Latency limit of stage-error feedback to the beam

Premises and sign convention

An electron beam writes a pattern on a substrate carried by a stage. Consider one lateral axis and measure all positions along it in the frame of the electron column. Let the commanded stage position be s₀(t) and the commanded beam position b₀(t). The intended writing coordinate on the substrate is their difference,

p₀(t) = b₀(t) − s₀(t).   (1)

The stage departs from its command by the stage error e(t), so its position is s₀ + e. The beam receives an additional deflection d(t), so its position is b₀ + d. The coordinate at which it writes is therefore

p(t) = [b₀(t) + d(t)] − [s₀(t) + e(t)].   (2)

Subtracting (1) from (2) gives the placement error

ε(t) = p(t) − p₀(t) = d(t) − e(t).   (3)

A deflection d equal to the stage error at the same instant would make ε zero: the beam would follow the stage.

Four premises define the correction.

1. The stage error is a steady sinusoid of amplitude A > 0, frequency f > 0 and phase φ:

e(t) = A cos(ωt + φ), with ω = 2πf.   (4)

Here A is the amplitude of the stage error relative to the column, after the floor motion has passed through the machine's supports. It is not the amplitude of the floor itself.

2. The sensor reports e(t) without error of scale or offset. Deflecting the beam does not move the stage, so the correction does not alter the quantity being measured.

3. The deflector reproduces the reported value with unit gain, after a total delay T > 0:

d(t) = e(t − T).   (5)

If measurement, computation and deflection contribute pure delays T₁, T₂ and T₃ in succession, each one shifts the argument of e, and T = T₁ + T₂ + T₃.

4. The correction has been running for longer than T, and no other placement errors are present.

Premise 2 fixes the structure of the calculation. The measured signal is fed back from the stage to the beam, but the beam's response does not return to the sensor. The signal path has no closed loop, and the residual follows directly from (3) and (5):

ε(t) = e(t − T) − e(t).   (6)

The residual for one frequency

Write x = ωT = 2πfT for the phase by which the correction lags, and θ = ωt + φ for the phase of the stage error. Substituting (4) into (6) gives

ε = A[cos(θ − x) − cos θ].   (7)

Introduce the midpoint phase m = θ − x/2. Then θ − x = m − x/2 and θ = m + x/2. The addition theorem gives

cos(m − x/2) = cos m cos(x/2) + sin m sin(x/2),
cos(m + x/2) = cos m cos(x/2) − sin m sin(x/2).

On subtraction the cosine products cancel and the sine products add:

ε(t) = A · 2 sin(x/2) sin(θ − x/2)
     = A · 2 sin(πfT) sin[ω(t − T/2) + φ].   (8)

The second sine is the one factor that depends on time, and in each period it sweeps the full range from −1 to 1. The residual is thus a sinusoid of the same frequency as the vibration, with amplitude A · 2|sin(πfT)|. Without correction, d = 0 and ε = −e, whose amplitude is A. The fraction of the amplitude left by the correction is

R(f) = 2|sin(πfT)|.   (9)

The same ratio holds for root-mean-square errors. The mean square of a sinusoid over one period is half its squared amplitude, and this factor of one half is common to the corrected and uncorrected motions. Amplitude and root-mean-square error therefore give the same verdict on whether the correction helps.

The complex form provides a second route to (9). Represent e(t) as the real part of A exp(iθ). A delay multiplies this by exp(−ix), so the residual is multiplied by

exp(−ix) − 1 = exp(−ix/2)[exp(−ix/2) − exp(ix/2)]
             = −2i sin(x/2) exp(−ix/2).   (10)

The factors −i and exp(−ix/2) have modulus 1. The modulus of (10) is 2|sin(x/2)|, in agreement with (9).

Where the correction becomes harmful

The correction makes the amplitude of the placement error smaller than without correction if R < 1, leaves it unchanged if R = 1, and makes it larger if R > 1. By (9), the harmful condition is

|sin(πfT)| > 1/2.   (11)

Start from f = 0. On the interval 0 ≤ πfT ≤ π/2 the sine increases from 0 to 1, and it equals 1/2 at πfT = π/6. The first frequency at which the benefit vanishes is therefore

f_c = 1/(6T).   (12)

For every frequency with 0 < f < f_c the correction helps. Immediately above f_c it does harm.

The upper end of the harmful band follows from the symmetry sin(π − y) = sin y. The sine falls back to 1/2 at πfT = 5π/6. Since |sin y| has period π, the complete set of harmful frequencies is

(n + 1/6)/T < f < (n + 5/6)/T,  n = 0, 1, 2, …   (13)

Each band has width 2/(3T) and recurs at intervals of 1/T. In its middle, at f = (n + 1/2)/T, the correction arrives in antiphase with the stage error and doubles the placement error. At f = n/T with n ≥ 1 the delay is a whole number of vibration periods, so the delayed signal coincides with the present one and the residual vanishes. Around such a frequency the useful range extends by 1/(6T) on either side. The frequency f_c is thus the first boundary of harm, and further useful ranges lie above it.

The value one sixth has a direct geometrical meaning. Represent the stage error and the correction by two arrows of equal length, separated by the phase angle x. Their difference is the third side of an isosceles triangle. It is as long as the other two sides when the triangle is equilateral, which requires x = π/3. Setting 2πfT = π/3 returns (12): the correction first stops helping when it is one sixth of a period late.

The limit as a latency budget

For a known vibration frequency, the result can be solved for the permitted delay. On 0 ≤ T ≤ 1/(2f), the argument πfT runs from 0 to π/2, and R increases steadily from 0 to 2. The target R ≤ ρ, with 0 < ρ < 2, is therefore met on this interval when

T ≤ arcsin(ρ/2)/(πf).   (14)

For ρ = 1 the arcsine is π/6, and (14) becomes T ≤ 1/(6f), which is (12) solved for the delay.

A simpler sufficient condition comes from the speed of the stage error. By the mean value theorem, e(t) − e(t − T) equals T times the derivative of e at some instant between t − T and t. The largest magnitude of that derivative is ωA, so

|ε(t)| ≤ ωAT,  and hence  R ≤ 2πfT.   (15)

The placement error cannot exceed the distance that the stage error could cover at its greatest speed during the delay. Requiring the bound in (15) to be less than 1 gives f < 1/(2πT). This is stricter than f < 1/(6T), because 2π > 6. For small πfT the ratio of sin(πfT) to πfT tends to 1, so the bound and R agree to leading order: halving a short delay halves the residual in that limit.

Changing the gain

Suppose that the correction is scaled by a real gain g, so that d(t) = g e(t − T). Expanding the delayed cosine in (3) gives

ε/A = (g cos x − 1) cos θ + g sin x sin θ.   (16)

The cosine and sine components are a quarter period apart, so the squared amplitude is the sum of the squares of their coefficients. With R_g denoting the remaining fraction,

R_g² = (g cos x − 1)² + g² sin² x
     = 1 + g² − 2(cos x)g
     = (g − cos x)² + sin² x.   (17)

At g = 1 this is 2 − 2 cos x = 4 sin²(x/2), in agreement with (9). For a fixed frequency the smallest residual occurs at g = cos x and is |sin x|. Since |sin x| = 2|sin(x/2)||cos(x/2)|, optimising the gain multiplies the unit-gain residual by |cos(πfT)|.

The middle line of (17) also gives the condition for benefit. R_g² < 1 requires g(g − 2 cos x) < 0, which for a positive gain means

0 < g < 2 cos x.   (18)

For a chosen gain between 0 and 2, the first harmful frequency lies immediately above

f_g = arccos(g/2)/(2πT).   (19)

At g = 1 this is 1/(6T). As g approaches zero, f_g rises towards 1/(4T), but the reduction in squared amplitude, g(2 cos x − g), also tends to zero. From f = 1/(4T) to f = 3/(4T), cos x is zero or negative, and (18) shows that no positive gain helps. Lowering the gain therefore moves the boundary from one sixth of a period of delay to at most one quarter.

Predicting from the measured velocity

The limit (12) belongs to the rule (5), which applies an old reading unchanged. If the sensor also supplies the velocity ė, the reading can be extrapolated over the delay:

d(t) = e(t − T) + T ė(t − T).   (20)

In complex form, differentiation multiplies by iω, so the residual is multiplied by (1 + ix)exp(−ix) − 1. Multiplication by exp(ix) does not change the modulus. The remaining fraction V therefore satisfies

V² = |1 + ix − exp(ix)|²
   = (1 − cos x)² + (x − sin x)²
   = 2 − 2 cos x + x² − 2x sin x.   (21)

For small x, 1 − cos x tends to x²/2 and x − sin x to x³/6, so V tends to x²/2. The unit-gain residual R tends to x. Prediction thus removes the term of first order in the delay.

The derivative of (21) is

d(V²)/dx = 2 sin x + 2x − 2 sin x − 2x cos x = 2x(1 − cos x) ≥ 0.   (22)

It vanishes at isolated points, so V increases steadily with frequency and crosses 1 once. Solving V = 1 numerically gives fT = 0.232, which is above 1/6. Beyond that crossing the predictor is harmful at every frequency. At f = 1/(2T), where x = π, it leaves 3.72 times the original amplitude, whereas the plain correction doubles it. The later boundary is paid for by greater amplification at this frequency.

Extrapolating the reading with the measured velocity changes the remaining fraction from R to V, and both are plotted here against fT for a single vibration frequency and unit gain. V starts below R and crosses 1 at a larger fT, but it then overtakes R and is well above it at fT = 1/2.

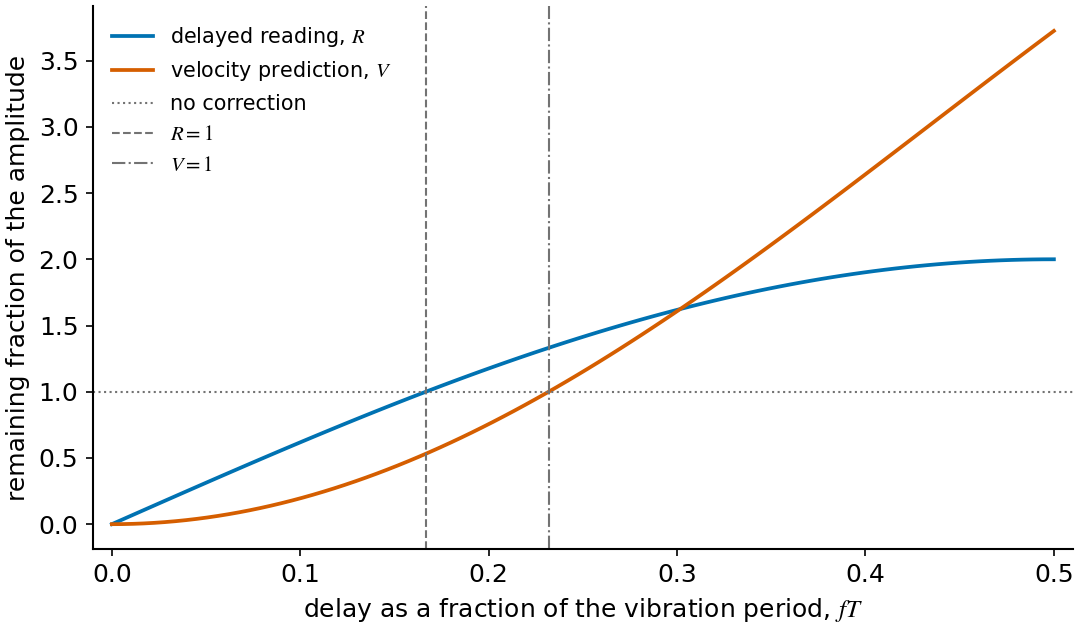

Several frequencies together

The residual (6) is linear in e. Let the stage error be a finite sum of sinusoids with distinct positive frequencies f_k and amplitudes A_k. Each component is then multiplied by its own factor from (9). In the mean square over a long time, products of different frequencies average to zero, which leaves

⟨ε²⟩ = Σ_k (A_k²/2) · 4 sin²(πf_k T).   (23)

The uncorrected mean square is Σ_k A_k²/2. Using 4 sin²(πf_k T) = 2 − 2 cos(2πf_k T), the reduction achieved by the correction is

⟨e²⟩ − ⟨ε²⟩ = Σ_k (A_k²/2)[2 cos(2πf_k T) − 1].   (24)

A component below 1/(6T) contributes a positive term, and a component in one of the bands (13) contributes a negative term. If all components lie below 1/(6T), the total root-mean-square error must fall. If some lie in harmful bands, the sign of (24) decides, and it depends on the amplitudes as well as the frequencies.

Numerical illustration

Consider a floor vibration of 50 Hz and a correction delay of 1 ms. Let the resulting stage error have an assumed amplitude of 10 nm. The stated lengths are results for this model stage.

The delay occupies a fraction fT = 0.0500 of the vibration period, so the correction lags by x = 0.314 rad. Equation (9) gives

R = 2|sin(πfT)| = 0.313.

The placement amplitude falls from 10 nm to 3.13 nm. The correction is useful, and (12) places its first harmful boundary at

f_c = 1/(6T) = 167 Hz.

The vibration lies below this boundary. At the same vibration frequency, the delay could rise to 1/(6f) = 3.33 ms before the benefit vanished. To leave a fraction 0.1 of the amplitude instead, (14) requires a delay of at most 0.318 ms.

With the original delay, the best gain is cos x = 0.951, and it leaves a fraction 0.309. Velocity prediction at unit gain leaves a fraction 0.0492, or 0.492 nm. For this vibration, prediction therefore reduces the residual below that of the best delayed gain without shortening the delay.